# Potential step at a cylindrical electrode: comments on the two time limits

**Problem and conventions.** A straight cylinder of radius $r_0$, long enough for end effects to be left out, stands in a still solution with excess supporting electrolyte. The reactant has the uniform initial concentration $C^*$ and a constant diffusion coefficient $D$. At $t=0$ the potential steps to a value that holds the surface concentration at zero. The reaction transfers $n$ electrons, $A$ is the electrode area, and the current $i$ counts as positive when the reactant is consumed. Put

$$c=\frac{C}{C^*},\qquad \rho=\frac{r}{r_0},\qquad T=\frac{Dt}{r_0^2},\qquad G(T)=\frac{i\,r_0}{nFADC^*}=\left.\frac{\partial c}{\partial\rho}\right|_{\rho=1}.$$

Here $T$ is a dimensionless time. The problem reads

$$\frac{\partial c}{\partial T}=\frac{\partial^2c}{\partial\rho^2}+\frac1\rho\frac{\partial c}{\partial\rho},\qquad c(\rho,0)=1,\quad c(1,T)=0,\quad c(\infty,T)=1.$$

**Result.** With Euler's constant $\gamma$,

$$G=\frac1{\sqrt{\pi T}}+\frac12-\frac14\sqrt{\frac T\pi}+\dots\quad(T\ll1),$$

$$G=\frac{2}{\ln4T-2\gamma}-\frac{2\gamma}{(\ln4T-2\gamma)^2}+\dots\quad(T\gg1).$$

The current tends to zero, so no steady state with a nonzero current exists.

**On the half cylinder.** A plane through the axis is a symmetry plane, and no flux crosses it. An insulator can take its place. A hemicylinder on an insulating plane therefore has the same $G(T)$, with $A=\pi r_0l$ for a length $l$ instead of $2\pi r_0l$.

## First derivation: Laplace transform

**On the transformed flux.** Let $\hat c(\rho,p)=\int_0^\infty e^{-pT}c\,dT$. The diffusion equation becomes $p\hat c-1=\hat c''+\hat c'/\rho$. The solution $I_0(\rho\sqrt p)$ of the homogeneous equation grows with $\rho$ and is dropped. The surface condition fixes the rest:

$$\hat c=\frac1p\left[1-\frac{K_0(\rho\sqrt p)}{K_0(\sqrt p)}\right],\qquad \hat G(p)=\frac{K_1(\sqrt p)}{\sqrt p\,K_0(\sqrt p)}.$$

The second formula uses $K_0'=-K_1$. In dimensional form, with $s=pD/r_0^2$ and $q=\sqrt{s/D}$, the transformed flux is $DC^*qK_1(qr_0)/[sK_0(qr_0)]$.

**On the ratio of Bessel functions at large argument.** The two separate asymptotic series are not needed. Let $R(x)=K_1(x)/K_0(x)=-K_0'/K_0$. Since $K_0''=K_0-K_0'/x$,

$$R'=R^2-1-\frac Rx .$$

Insert $R=1+a/x+b/x^2+d/x^3+\dots$ and compare powers:

- $x^{-1}$: $0=2a-1$, so $a=\tfrac12$.
- $x^{-2}$: $-a=a^2+2b-a$, so $b=-\tfrac18$.
- $x^{-3}$: $-2b=2ab+2d-b$, so $d=\tfrac18$.

Hence, for large $p$,

$$\hat G=p^{-1/2}+\tfrac12p^{-1}-\tfrac18p^{-3/2}+\tfrac18p^{-2}+O(p^{-5/2}).$$

**On inverting this series term by term.** $K_0(z)$ has no zeros for $|\arg z|\le\pi/2$, so $\hat G$ is analytic in the $p$ plane cut along the negative real axis. The inversion path can be bent around the cut: in from $-\infty$ below it, around the circle $|p|=1/T$, and out above it. On this path $|p|\ge1/T$, so the large-$p$ series holds on the whole path when $T\to0$. The remainder contributes $O(T^{3/2})$. The power $p^{-m}$ inverts to $T^{m-1}/\Gamma(m)$, and $\Gamma(3/2)=\sqrt\pi/2$ gives

$$G=\frac1{\sqrt{\pi T}}+\frac12-\frac14\sqrt{\frac T\pi}+\frac T8+O(T^{3/2}).$$

**On the trap at small $p$.** With $K_1(z)\simeq1/z$ and $K_0(z)\simeq-\ln(z/2)-\gamma$,

$$\hat G\simeq\frac{2}{p\,[\ln(4/p)-2\gamma]}.$$

Replacing $1/p$ by $T$ inside the logarithm yields the leading term $2/(\ln4T-2\gamma)$, but it does not yield the next one. The approximate transform also has a pole at $p=4e^{-2\gamma}=$ 1.26, where the full $\hat G$ has none, because $K_0$ is positive for positive argument. A real integral avoids both difficulties.

**On the integral along the cut.** Shrink the path onto the cut. The small circle contributes nothing, since $p\hat G\to0$. On the upper edge $p=x^2e^{i\pi}$ and $\sqrt p=ix$, where

$$K_0(ix)=-\frac{i\pi}2(J_0-iY_0),\qquad K_1(ix)=-\frac\pi2(J_1-iY_1),$$

with all functions on the right taken at $x$. The lower edge gives the complex conjugate. Together they give

$$G=-\frac1\pi\int_0^\infty e^{-x^2T}\,\mathrm{Im}\!\left[-\frac{J_1-iY_1}{x(J_0-iY_0)}\right]2x\,dx .$$

The identity $J_1Y_0-J_0Y_1=2/(\pi x)$ reduces this to

$$G(T)=\frac4{\pi^2}\int_0^\infty\frac{e^{-x^2T}}{x\,(J_0^2+Y_0^2)}\,dx .$$

Now define a continuous phase $\varphi(x)$ by $\tan\varphi=-J_0/Y_0$ and $\varphi(0)=0$. The same identity gives $\varphi'=2/[\pi x(J_0^2+Y_0^2)]$. Integration by parts and $u=x^2T$ lead to

$$G(T)=\frac2\pi\int_0^\infty e^{-u}\,\varphi\!\left(\sqrt{u/T}\right)du .$$

Since $\varphi$ rises with $x$ from zero, $G$ falls steadily with $T$ and tends to zero. This proves the absence of a steady current without any expansion.

At $T=$ 0.01 the integral gives $G=$ 6.1289, and the short-time series through $T/8$ gives 6.1290.

**On the second constant in the logarithm.** Let $\Lambda=\ln4T-2\gamma$. For small $x$, $J_0\simeq1$ and $Y_0\simeq(2/\pi)[\ln(x/2)+\gamma]$, with corrections that are algebraically small in $1/T$ at fixed $u$. Hence

$$\tan\varphi=\frac{\pi}{\Lambda-\ln u},\qquad \frac\varphi\pi=\frac1{\Lambda-\ln u}-\frac{\pi^2}{3(\Lambda-\ln u)^3}+\dots$$

The ranges $u<T^{-1/2}$ and $u>T^{1/2}$ contribute less than any power of $1/\Lambda$, the first through its width and the second through $e^{-u}$. Between them the expansion in $\ln u/\Lambda$ may be averaged with the weight $e^{-u}$. The averages follow from derivatives of the gamma function at 1:

$$\langle\ln u\rangle=-\gamma,\qquad\langle\ln^2u\rangle=\gamma^2+\frac{\pi^2}6 .$$

Therefore

$$G=2\left[\frac1\Lambda-\frac\gamma{\Lambda^2}+\frac{\gamma^2-\pi^2/6}{\Lambda^3}+O(\Lambda^{-4})\right].$$

The first two terms combine into $2/(\Lambda+\gamma)=2/(\ln4T-\gamma)$, up to third order. A single fraction that is to be right to second order thus carries $\gamma$ once. To leading order the forms with $\gamma$ and with $2\gamma$ agree.

The fraction with a single $\gamma$ stays closer to the full $G(T)$ than the one with $2\gamma$ at every $T$ shown. The plot compares both fractions with the integral over $\varphi$ at long times, on a logarithmic scale of $T$. Both lie above the integral, and the gaps narrow as $T$ grows.

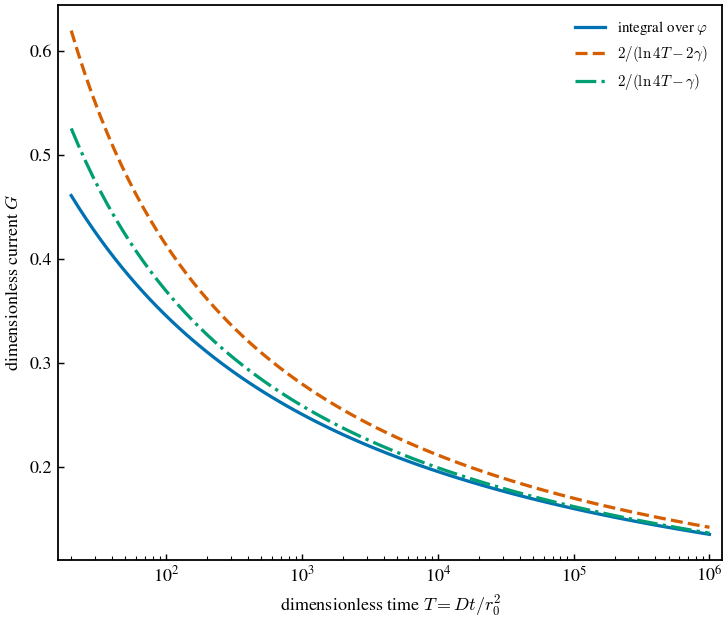

## Second derivation: layers in real time

This route uses no transform and no Bessel function. It builds the concentration profile separately for thin and for wide diffusion layers.

**On the thin layer.** Let $\rho=1+2\sqrt T\,\eta$ and

$$c=f_0(\eta)+\sqrt T f_1(\eta)+Tf_2(\eta)+\dots$$

Expand $1/\rho=1-2\sqrt T\,\eta+\dots$ in the diffusion equation, multiply by $4T$, and collect $T^{m/2}$:

$$f_m''+2\eta f_m'-2mf_m=-2f_{m-1}'+4\eta f_{m-2}',\qquad m=0,1,2,$$

where functions with a negative index are zero. The conditions are $f_0(0)=0$, $f_0(\infty)=1$, and zero at both ends for $m\ge1$.

**On why each function is unique.** For $m\ge1$ the difference $f$ of two solutions obeys $f''+2\eta f'=2mf$ and vanishes at both ends. At a positive maximum $f'=0$ and $f''\le0$, while the equation demands $f''=2mf>0$. The same argument applied to $-f$ excludes a negative minimum, so $f=0$. For $m=0$ direct integration gives $f_0=\operatorname{erf}\eta$.

**On the two corrections.** Substitution confirms

$$f_1=\eta\,\operatorname{erfc}\eta,\qquad f_2=-\eta^2\operatorname{erfc}\eta-\frac{\eta\,e^{-\eta^2}}{2\sqrt\pi}.$$

Their slopes at the surface, with that of $f_0$, are

$$f_0'(0)=\frac2{\sqrt\pi},\qquad f_1'(0)=1,\qquad f_2'(0)=-\frac1{2\sqrt\pi}.$$

Since $\partial c/\partial\rho=(2\sqrt T)^{-1}\partial c/\partial\eta$, the flux is

$$G=\frac{f_0'(0)+\sqrt Tf_1'(0)+Tf_2'(0)}{2\sqrt T}=\frac1{\sqrt{\pi T}}+\frac12-\frac14\sqrt{\frac T\pi}.$$

The constant $\tfrac12$ comes from the term $\rho^{-1}\partial c/\partial\rho$ acting on the planar profile.

**On the wide layer, near the surface.** Let $\ell=\ln4T$. At fixed $\rho$ and large $T$, a profile that depends on time through powers of $1/\ell$ has $\partial c/\partial T=O(1/(T\ell^2))$. This is smaller than every power of $1/\ell$. The near profile therefore solves Laplace's equation:

$$c=G(T)\ln\rho,\qquad G=2\left[\frac{b_1}\ell+\frac{b_2}{\ell^2}+\frac{b_3}{\ell^3}+\dots\right].$$

**On the wide layer, far from the surface.** Let $\zeta=\rho^2/4T$. At fixed $\zeta$ the diffusion equation becomes

$$T\frac{\partial c}{\partial T}=\zeta\frac{\partial^2c}{\partial\zeta^2}+(1+\zeta)\frac{\partial c}{\partial\zeta}.$$

Put $c=1-F_1(\zeta)/\ell-F_2(\zeta)/\ell^2-\dots$ and use $T\,d\ell/dT=1$:

$$(\zeta e^\zeta F_1')'=0,\qquad(\zeta e^\zeta F_2')'=-e^\zeta F_1 .$$

The first equation gives $F_1=aE_1(\zeta)$, with $E_1(\zeta)=\int_\zeta^\infty e^{-z}dz/z$, which behaves as $-\gamma-\ln\zeta$ for $\zeta\to0$.

**On matching the two.** Since $\ln\rho=\tfrac12(\ell+\ln\zeta)$, the near profile written in $\zeta$ is

$$c=b_1+\frac{b_2+b_1\ln\zeta}{\ell}+\frac{b_3+b_2\ln\zeta}{\ell^2}+\dots$$

The far profile for small $\zeta$ begins $1+a(\gamma+\ln\zeta)/\ell$. Comparison gives $b_1=1$, $a=1$ and $b_2=\gamma$.

**On the third term.** With $F_1=E_1$, one integration gives

$$F_2'=-\frac{e^{-\zeta}}\zeta\left[e^\zeta E_1(\zeta)+\ln\zeta+\gamma+k\right].$$

Integrating in from infinity, where $F_2=0$, gives for $\zeta\to0$

$$-F_2\to-S+k(\gamma+\ln\zeta),\qquad S=\int_0^\infty\left[E_1(z)+e^{-z}(\ln z+\gamma)\right]\frac{dz}z .$$

To find $S$, insert $z^\epsilon$ with $\epsilon>0$. The integral becomes $\Gamma(\epsilon)/\epsilon+\Gamma'(\epsilon)+\gamma\Gamma(\epsilon)$. With $\Gamma(\epsilon)=\Gamma(1+\epsilon)/\epsilon$ this equals $[\Gamma'(1+\epsilon)+\gamma\Gamma(1+\epsilon)]/\epsilon$, whose limit is $\Gamma''(1)+\gamma\Gamma'(1)=\pi^2/6$. Matching now gives $k=\gamma$ and $b_3=\gamma^2-\pi^2/6$, so

$$G=2\left[\frac1\ell+\frac\gamma{\ell^2}+\frac{\gamma^2-\pi^2/6}{\ell^3}+O(\ell^{-4})\right].$$

**On comparing the two answers.** Insert $\Lambda=\ell-2\gamma$ into the result of the first derivation and expand in $1/\ell$. The three coefficients coincide. Both results can be written as

$$G=\frac2{\ell-\gamma}-\frac{\pi^2}{3(\ell-\gamma)^3}+O(\ell^{-4}).$$

## A metal line as a microband

**On the radius $w/4$.** A flat metal line of width $w$ lies flush in an insulating oxide plane under the solution. Let $x$ run across the line and $y$ away from the plane, with the origin at the centre of the line. At long time the near profile again solves Laplace's equation, now with $c=0$ on the line and no flux through the insulator. The function

$$\Phi=\mathrm{Re}\,\operatorname{arcosh}\frac{2(x+iy)}w$$

does this: for $y=0$ and $|x|<w/2$ the arcosh is imaginary, and for $|x|>w/2$ the symmetry in $y$ removes the normal derivative. Far away

$$\Phi\to\ln\frac{4r}w=\ln\frac r{w/4}.$$

A hemicylinder has the far profile $\ln(r/r_0)$, so the two agree for $r_0=w/4$. The correction to $\Phi$ is of order $w^2/r^2$ and drops out at fixed $\zeta$. The matching therefore gives the same $b_1$, $b_2$, $b_3$.

**On the area that belongs to this radius.** The flux through a distant half circle fixes the current of a length $l$:

$$i=\pi nFDC^*l\,G(T),\qquad T=\frac{16Dt}{w^2}.$$

In $i=nFADC^*G/r_0$ the area is thus $\pi wl/4$, not the metal area $wl$.

**On why the radius belongs to long time.** While the diffusion layer is thin compared with $w$, the leading current of the line is the planar one with area $wl$. A hemicylinder of radius $w/4$ has area $\pi wl/4$, and its leading current is too small by the factor $\pi/4$.

**On the size of the terms.** Take $w=$ 800 nm, $l=$ 0.1 cm, $t=$ 1 s, $n=1$, $C^*=$ 1 mol/m³ and an assumed $D=$ 10⁻⁵ cm²/s. Then $T=$ 2.50 × 10⁴.

| Expression for $G$ | Value |
|---|---|
| $2/(\ln4T-2\gamma)$ | 0.1931 |
| $2/(\ln4T-\gamma)$ | 0.1829 |
| $2/(\ln4T-\gamma)-\pi^2/[3(\ln4T-\gamma)^3]$ | 0.1804 |
| integral over $\varphi$ | 0.1801 |

The first line lies 7.2 percent above the integral, the second 1.6 percent. With the value of the integral, the model line carries 5.46 × 10⁻⁸ A. At ten times the time, $G$ has fallen to 0.830 of this value: the current still decays.

## What each route assumes

**Both routes** assume diffusion with constant $D$, no migration or convection, a uniform start, an instantaneous step to zero surface concentration, an unbounded solution, and no end effects.

**The Laplace route** further uses the circular cross-section, which makes the transformed equation a Bessel equation, and the absence of zeros of $K_0$ for $|\arg z|\le\pi/2$. It yields an integral for every $T>0$, and both limits follow from one function.

**The layer route** assumes the form of its expansions: powers of $\sqrt T$ at short time, powers of $1/\ln4T$ at long time, and a range of $r$ where the near and far profiles both hold. It yields the limits but no formula between them. At long time it needs the cross-section only through the constant in the logarithmic far profile, and this carries the result over to the flat line.